# A one-mode model for void closing by boundary diffusion

## Premises

I take two metal pads bonded along a plane that holds a periodic row of long parallel voids. Between neighbouring voids lies a bonded strip, $-l\le x\le l$. Currents, forces and powers are counted per unit length along the voids. The normal pressure on the strip, $P(x)$, is positive in compression. Its mean over the strip is $p$, and its value at both void edges is $p_0$. The speed $v$ is that of one pad relative to the other, positive when they approach.

I assume the following.

1. The pads are rigid, do not rotate, and have a uniform temperature $T$.
2. Atoms of volume $\Omega$ leave the strip by diffusion in the boundary, a layer of full thickness $\delta$ whose diffusivity $D_b$ is independent of position and pressure. Lattice diffusion is left out.
3. The boundary is a perfect source and sink of atoms. Their chemical potential there is $\mu=\mu_0+\Omega P$, with $\mu_0$ the value at a flat unloaded surface, and it joins continuously onto that of the void surface.

The layer holds $\delta/\Omega$ atoms per unit area, each with mobility $D_b/kT$ by the Einstein relation, where $k$ is Boltzmann's constant. The atom current along it is

$$J=-\frac{\delta D_b}{\Omega kT}\,\partial_x\mu=-\frac{K}{\Omega}\,\partial_xP,\qquad K\equiv\frac{\Omega\,\delta D_b}{kT}.\tag{1}$$

Atoms are removed at the rate $\partial_xJ$ per unit area, and each takes away a volume $\Omega$. Rigid pads that stay in contact must lose the same thickness at every $x$, so

$$v=\Omega\,\partial_xJ=-K\,\partial_x^2P,\qquad P(\pm l)=p_0.\tag{2}$$

## The model: one amplitude

I give the pressure a single degree of freedom, the amplitude $a$ of a fixed shape $\varphi$:

$$P=p_0+a\,\varphi(s),\qquad s=x/l,\qquad \varphi(\pm1)=0.$$

The shape is continuous and piecewise smooth. With a prime for $d/ds$, I define

$$I_1=\int_{-1}^{1}\varphi\,ds,\qquad I_2=\int_{-1}^{1}\varphi'^2\,ds,$$

and require $I_1\ne0$. The two unknowns, $a$ and $v$, need two conditions. The first is that the strip carries its load:

$$p-p_0=\tfrac12\,aI_1.\tag{3}$$

For the second I multiply (2) by $\varphi$, integrate over the strip and integrate by parts. The end terms vanish with $\varphi$, which leaves

$$v\,l\,I_1=\frac{K\,a\,I_2}{l}.\tag{4}$$

Multiplied by $a$, this reads $2l(p-p_0)v=K\int(\partial_xP)^2dx$. The power supplied by the excess pressure thus equals the dissipation $-\int J\,\partial_x\mu\,dx$. Eliminating $a$ between (3) and (4) gives

$$v=c\,\frac{K(p-p_0)}{l^2},\qquad c=\frac{2I_2}{I_1^2}.\tag{5}$$

I now choose the parabola $\varphi=1-s^2$, the polynomial of lowest degree that vanishes at both edges without vanishing everywhere. It has $I_1=4/3$ and $I_2=8/3$, so $a=\tfrac32(p-p_0)$ and $c=3$:

$$\boxed{v=\frac{3\,\Omega\,\delta D_b\,(p-p_0)}{kT\,l^2}}\tag{6}$$

The pads approach when $p>p_0$.

## Comparison with the general statement

Without any restriction on the shape, I can integrate (2) twice. The edge values fix both constants, so the solution is unique:

$$P(x)=p_0+\frac{v}{K}\,\frac{l^2-x^2}{2},\qquad J(x)=\frac{v\,x}{\Omega}.\tag{7}$$

The mean of $l^2-x^2$ over the strip is $2l^2/3$. Hence $p-p_0=\tfrac13\,vl^2/K$, which is (6). The one-mode model is therefore exact under premises 1–3: its basis function has constant curvature, so it satisfies (2) at every point as well as in the weighted form (4).

To find what another shape would give, I use $\int_{-1}^1s\varphi'\,ds=-I_1$, which follows by parts, and expand a square:

$$\frac{2}{I_1^2}\int_{-1}^{1}\Big(\varphi'+\tfrac32I_1s\Big)^2ds=\frac{2}{I_1^2}\Big(I_2-3I_1^2+\tfrac32I_1^2\Big)=c-3.$$

The left side cannot be negative, so $c\ge3$. Equality requires $\varphi'\propto s$, which is the parabola. Every other single shape overestimates the speed at a given $p-p_0>0$. I work out two of them.

**One site.** The tent $\varphi=1-|s|$ describes a central site joined to each edge by a link of uniform current. It has $I_1=1$ and $I_2=2$, so $c=4$. At a given $v$, equation (4) gives $a=\tfrac12\,vl^2/K$, the same central excess as (7). The factor $4/3$ in the speed comes from the mean, which is $1/2$ of the peak for the tent and $2/3$ for the parabola.

**One cosine.** The shape $\varphi=\cos(\pi s/2)$ has $I_1=4/\pi$ and $I_2=\pi^2/4$. Then $c=\pi^4/32$, which exceeds the parabola's value by 1.5 %.

I can also keep all the cosines $\cos q_ns$, with $q_n=(2n+1)\pi/2$ and $n=0,1,2,\dots$ Their derivatives are orthogonal, so (4) holds for each mode separately, with $I_1^2=4/q_n^2$ and $I_2=q_n^2$. Their contributions to the mean pressure add:

$$\frac1c=\sum_{n=0}^{\infty}\frac{2}{q_n^4}=\frac{32}{\pi^4}\sum_{n=0}^{\infty}\frac{1}{(2n+1)^4}=\frac{32}{\pi^4}\cdot\frac{\pi^4}{96}=\frac13.$$

Every term is positive, so this basis needs infinitely many functions to reach the coefficient that one parabola gives.

## From pad speed to void closing

To fix $p$ and $p_0$, I add a model of the voids. They are empty and keep a circular section of radius $r$, with redistribution along their surface taken as instantaneous. The surface has an isotropic tension $\gamma$, and the boundary energy is set to zero. The period $2b=2(l+r)$ is constant, and a constant external pressure $\sigma\ge0$ acts on the whole pad area.

The Gibbs–Thomson relation for a concave cylindrical surface gives $p_0=-\gamma/r$. In each period the strip supports the external load and the pull of two void surfaces, which cross the bond plane at right angles. Thus $2lp=2b\sigma+2\gamma$, and

$$p=\frac{b\sigma+\gamma}{l},\qquad p-p_0=\frac bl\Big(\sigma+\frac\gamma r\Big).\tag{8}$$

A void loses area at the rate $2\Omega J(l)=2lv$ by receiving atoms from two half-strips. It loses a further $2rv$ because its two halves move together with the pads. The sum is

$$\frac{d(\pi r^2)}{dt}=-2bv.\tag{9}$$

Inserting (6) and (8), with $l=b-r$, I obtain

$$\frac{dr}{dt}=-\frac{3Kb^2(\sigma r+\gamma)}{\pi r^2(b-r)^3}.$$

I apply this law from the initial radius $r_0$ down to zero. With $y=r/r_0$, $\epsilon=r_0/b$ and $\beta=\sigma r_0/\gamma$, the closing time is

$$t_c=\frac{\pi b\,r_0^3}{3\gamma K}\int_0^1\frac{y^2(1-\epsilon y)^3}{1+\beta y}\,dy.\tag{10}$$

Without external load the integral equals $\tfrac13-\tfrac34\epsilon+\tfrac35\epsilon^2-\tfrac16\epsilon^3$. Since $c$ does not depend on $l$, another shape multiplies $t_c$ by $3/c$.

## Numbers

I consider model pads standing for Au at 200 °C, with strips of initial full width 100 nm, so that $l=$ 50 nm. I assume the round values $\Omega=$ 0.017 nm³, $\delta=$ 0.5 nm, $D_b=$ 100 nm²/s at this temperature, $\gamma=$ 1 J/m², $r_0=$ 20 nm and $\sigma=$ 50 MPa. The results below belong to this model and are not measured properties of gold.

These inputs give $K=$ 0.130 nm³/(MPa s) and $b=$ 70 nm. At the start, $p=$ 90 MPa and $p_0=$ -50 MPa, so the edges are in tension and $p-p_0=$ 140 MPa. The table lists the initial central pressure $p_0+a$ from (3), the initial speed from (5) and the closing time for each shape.

| Shape | $c$ | Central pressure (MPa) | Initial $v$ (nm/s) | Closing time (s) |
|---|---|---|---|---|
| Tent (one site) | 4 | 230 | 0.0291 | 331 |
| Cosine | 3.044 | 170 | 0.0222 | 434 |
| Parabola, equal to the general solution | 3 | 160 | 0.0219 | 441 |

For the parabola, each strip edge initially delivers $vl/\Omega=$ 64.3 atoms per second per nanometre of void length. By (9), the total approach of the pads is $\pi r_0^2/2b=$ 8.98 nm, independent of the load and of $K$. The pads cover this distance in 441 s under the assumed load, and in 740 s when surface tension alone drives them.

The plot below shows the initial pressure for the three shapes of the table over one half of the symmetric strip, from the centre to the void edge at $l=$ 50 nm, all with the same mean $p=$ 90 MPa and edge value $p_0=$ -50 MPa. The cosine stays close to the exact parabola, whereas the tent needs a central pressure of 230 MPa instead of 160 MPa to carry the same load.

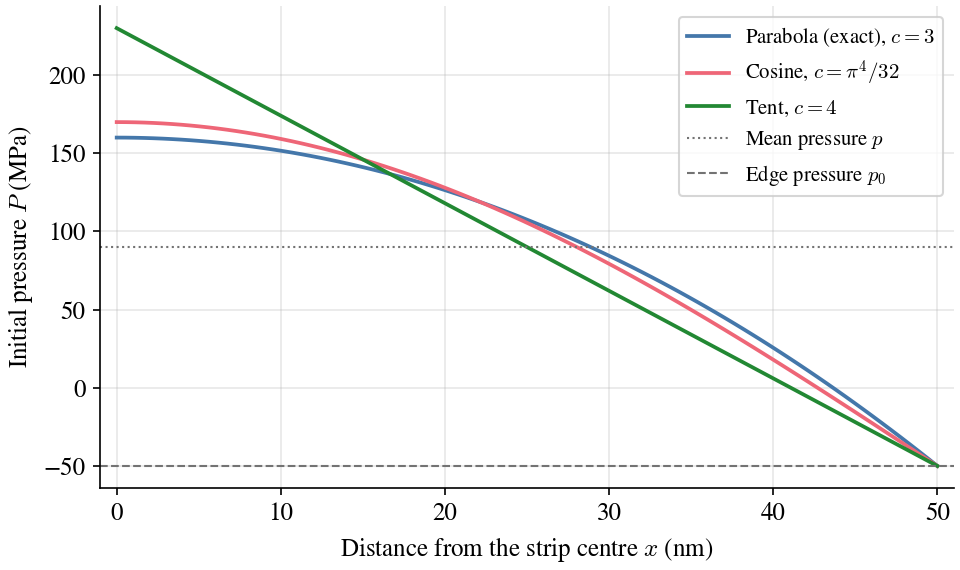

